\section*{Which shortcuts survive when extracting the intrinsic circuit of a 65 nm MOSFET at 20 GHz?}

\subsection*{Question}

I want the intrinsic elements of a common-source MOSFET with channel length 65 nm from its $Y$-parameters at 20 GHz. In my model the gate--source branch is $R_i$ in series with $C_{gs}$, the feedback is $C_{gd}$, and the output is $g_{ds}$ in parallel with $C_{ds}$. The drain source delivers $g_m e^{-j\omega\tau}$ times the voltage across $C_{gs}$.

I have no measured data, so I assume $R_i=$ 10 $\Omega$, $C_{gs}=$ 40 fF, $C_{gd}=$ 15 fF, $g_m=$ 50 mS, $\tau=$ 0.5 ps, $g_{ds}=$ 4 mS and $C_{ds}=$ 20 fF. Can I read $g_m$ from $\mathrm{Re}\,Y_{21}$ and $\tau$ from a phase, or do I need the full formulas? I can tolerate an error of 10\% per element.

\subsection*{Answer}

With your values, the shortcut for $g_m$ meets your tolerance and the one for $\tau$ does not. The first has an error of second order in frequency; the second has an error that remains as $\omega\to0$.

\paragraph{The closed form.} Take time dependence $e^{+j\omega t}$, port 1 at the gate, port 2 at the drain, and currents positive into the ports. All elements are positive. Kirchhoff's current law gives
\begin{equation}
Y_{12}=-j\omega C_{gd},\qquad
Y_g\equiv Y_{11}+Y_{12}=\frac{j\omega C_{gs}}{1+j\omega R_iC_{gs}},
\end{equation}
\begin{equation}
Y_m\equiv Y_{21}-Y_{12}=\frac{g_me^{-j\omega\tau}}{1+j\omega R_iC_{gs}},\qquad
Y_o\equiv Y_{22}+Y_{12}=g_{ds}+j\omega C_{ds}.
\end{equation}
Since $1/Y_g=R_i+1/(j\omega C_{gs})$, inversion is immediate:
\begin{equation}
C_{gd}=-\frac{\mathrm{Im}\,Y_{12}}{\omega},\quad
R_i=\mathrm{Re}\frac1{Y_g},\quad
C_{gs}=-\frac{1}{\omega\,\mathrm{Im}(1/Y_g)},
\end{equation}
\begin{equation}
g_me^{-j\omega\tau}=Y_m\,(1+j\omega R_iC_{gs}),\qquad
g_{ds}=\mathrm{Re}\,Y_o,\quad C_{ds}=\frac{\mathrm{Im}\,Y_o}{\omega}.
\end{equation}
The principal value of the phase returns $\tau$ if $0\le\omega\tau<\pi$, which here means below 1000 GHz. Beyond that, $\tau$ is fixed up to multiples of $2\pi/\omega$.

\paragraph{Dimensional analysis.} Seven elements and $\omega$ are built from two independent dimensions, resistance and time. That leaves six groups:
\begin{equation}
x=\omega R_iC_{gs},\quad \theta=\omega\tau,\quad g_mR_i,\quad g_{ds}R_i,\quad \frac{C_{gd}}{C_{gs}},\quad \frac{C_{ds}}{C_{gs}}.
\end{equation}
Connecting $n$ identical devices in parallel multiplies conductances and capacitances by $n$ and divides $R_i$ by $n$. All six groups stay fixed, so width does not move any crossover frequency. In your model $x=$ 0.0503 and $\theta=$ 0.0628.

\paragraph{Gate branch: small and large $x$.} Separating real and imaginary parts,
\begin{equation}
R_iY_g=\frac{x^2+jx}{1+x^2}\simeq
\left\{\begin{array}{ll}
x^2-x^4+j(x-x^3), & x\ll1,\\
1-x^{-2}+j(x^{-1}-x^{-3}), & x\gg1.
\end{array}\right.
\end{equation}
The branch passes from capacitive to resistive at $x=1$, or 398 GHz, where its susceptance peaks at $1/(2R_i)$.

\paragraph{Transfer: small and large $x$ and $\theta$.} Magnitude and phase are
\begin{equation}
|Y_m|=\frac{g_m}{\sqrt{1+x^2}},\qquad -\arg Y_m=\theta+\arctan x .
\end{equation}
For $x\ll1$ the magnitude is $g_m(1-x^2/2)$ and the phase delay is $\tau+R_iC_{gs}(1-x^2/3)$. For $x\gg1$ they become $(g_m/x)[1-1/(2x^2)]$ and $\tau+(\pi/2-1/x)/\omega$. As $Y_{12}$ is imaginary,
\begin{equation}
\frac{\mathrm{Re}\,Y_{21}}{g_m}=\frac{\cos\theta-x\sin\theta}{1+x^2}\simeq1-x^2-x\theta-\frac{\theta^2}{2}
\quad (x,\theta\ll1).
\end{equation}
This first vanishes when $\theta+\arctan x=\pi/2$, at 296 GHz in your model.

\paragraph{The shortcuts at your frequency.}

\begin{center}
\begin{tabular}{llll}
\hline
Element & Shortcut & Shortcut / true value & At 20 GHz\\
\hline
$C_{gs}$ & $\mathrm{Im}\,Y_g/\omega$ & $1/(1+x^2)$ & 0.9975\\
$R_i$ & $\mathrm{Re}\,Y_g/(\mathrm{Im}\,Y_g)^2$ & $1+x^2$ & 1.0025\\
$g_m$ & $\mathrm{Re}\,Y_{21}$ & $(\cos\theta-x\sin\theta)/(1+x^2)$ & 0.9924\\
$\tau$ & $-\arg Y_m/\omega$ & $1+(\arctan x)/\theta$ & 1.7993\\
$C_{ds}$ & $\mathrm{Im}\,Y_{22}/\omega$ & $1+C_{gd}/C_{ds}$ & 1.7500\\
\hline
\end{tabular}
\end{center}

The first three errors vanish as $\omega^2$. The delay error tends to $R_iC_{gs}/\tau$, and the $C_{ds}$ error does not depend on frequency. Using $\arg Y_{21}$ without subtracting $Y_{12}$ makes the low-frequency delay
\begin{equation}
\tau+R_iC_{gs}+\frac{C_{gd}}{g_m},
\end{equation}
which is 1.20 ps instead of 0.5 ps.

The errors of the shortcuts for $\tau$, $g_m$ and $C_{gs}$ are compared with your 10\% tolerance in the plot against frequency, with $R_i=$ 10 $\Omega$, $C_{gs}=$ 40 fF and $\tau=$ 0.5 ps held fixed. At 20 GHz the $g_m$ and $C_{gs}$ errors lie below the tolerance, and they keep falling towards low frequency. The $\tau$ error stays far above it over the whole range, so measuring at a lower frequency does not rescue that shortcut.

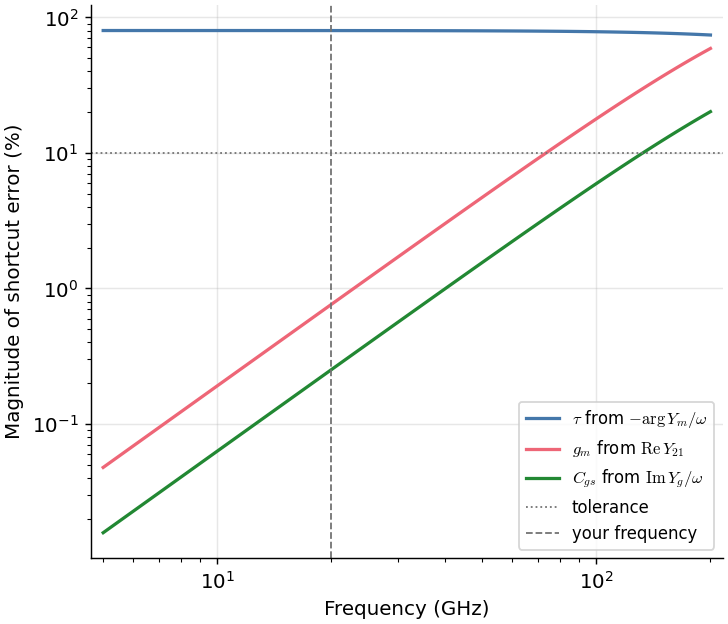

\paragraph{Feedback and output crossovers.} The feedback term equals the transfer term in magnitude when $\omega C_{gd}=|Y_m|$. With $p=g_mR_iC_{gs}/C_{gd}$ this reads $x\sqrt{1+x^2}=p$, so
\begin{equation}
x_f=\left[\frac{\sqrt{1+4p^2}-1}{2}\right]^{1/2}\simeq
\left\{\begin{array}{ll}
p\,(1-p^2/2), & p\ll1,\\
\sqrt p\,[1-1/(4p)], & p\gg1.
\end{array}\right.
\end{equation}
Here $p=$ 1.33, between the two limits, and the crossover is at 382 GHz.

For the output, let $y=\omega C_{ds}/g_{ds}$. Then $|Y_o|\simeq g_{ds}(1+y^2/2)$ for $y\ll1$ and $\omega C_{ds}[1+1/(2y^2)]$ for $y\gg1$. The crossover $y=1$ is at 31.8 GHz. If the complex error of $Y_o$ is at most $\varepsilon|Y_o|$, the relative errors are bounded by $\varepsilon\sqrt{1+y^2}$ for $g_{ds}$ and $\varepsilon\sqrt{1+y^{-2}}$ for $C_{ds}$. At 20 GHz the factors multiplying $\varepsilon$ are 1.18 and 1.88.

\paragraph{Going too low in frequency costs you $R_i$.} Add a small real error $\delta$ to $Y_g$. From $\Delta(1/Y_g)=-\delta/Y_g^2$ and $1/Y_g=R_i(1-j/x)$,
\begin{equation}
\frac{\Delta R_i}{R_i}=\delta R_i\left(\frac1{x^2}-1\right)
\end{equation}
to first order in $\delta$. The error grows as $\omega^{-2}$ at small $x$, and its first-order part vanishes at $x=1$. For an assumed $\delta=$ 0.02 mS it is 7.90\% at 20 GHz. For $0<\delta R_i<\eta$, keeping its magnitude below a tolerance $\eta$ requires
\begin{equation}
x>\sqrt{\frac{\delta R_i}{\eta+\delta R_i}},
\end{equation}
or $f>$ 17.8 GHz for your 10\%.

A susceptance error $\beta$ instead gives $\Delta C_{gs}/C_{gs}=\beta R_i(1/x-x)$ to first order, so at fixed $\beta$ the capacitance becomes ill-conditioned at large $x$ as well as at small $x$. A leftover parallel capacitance $C_p\ll C_{gs}$ has $\beta=\omega C_p$ and shifts $R_i$ by the fraction $-2C_p/C_{gs}$ at any frequency, to first order in $C_p$.

\paragraph{Channel length.} Suppose $C_{gs}\propto L$ and $R_i\propto L$ at fixed width, and $\tau\propto L$ at fixed carrier velocity. Then $x\propto\omega L^2$ and $\theta\propto\omega L$. Scaling your model at 20 GHz puts $x=1$ at $L=$ 290 nm. The two delays $R_iC_{gs}$ and $\tau$ are equal at $L=$ 81.2 nm, independently of frequency. Shortening the channel therefore reduces the relative delay error $R_iC_{gs}/\tau$ in proportion to $L$; at 65 nm it is still 80\%, so multiply $Y_m$ by $1+j\omega R_iC_{gs}$ before reading off $\tau$.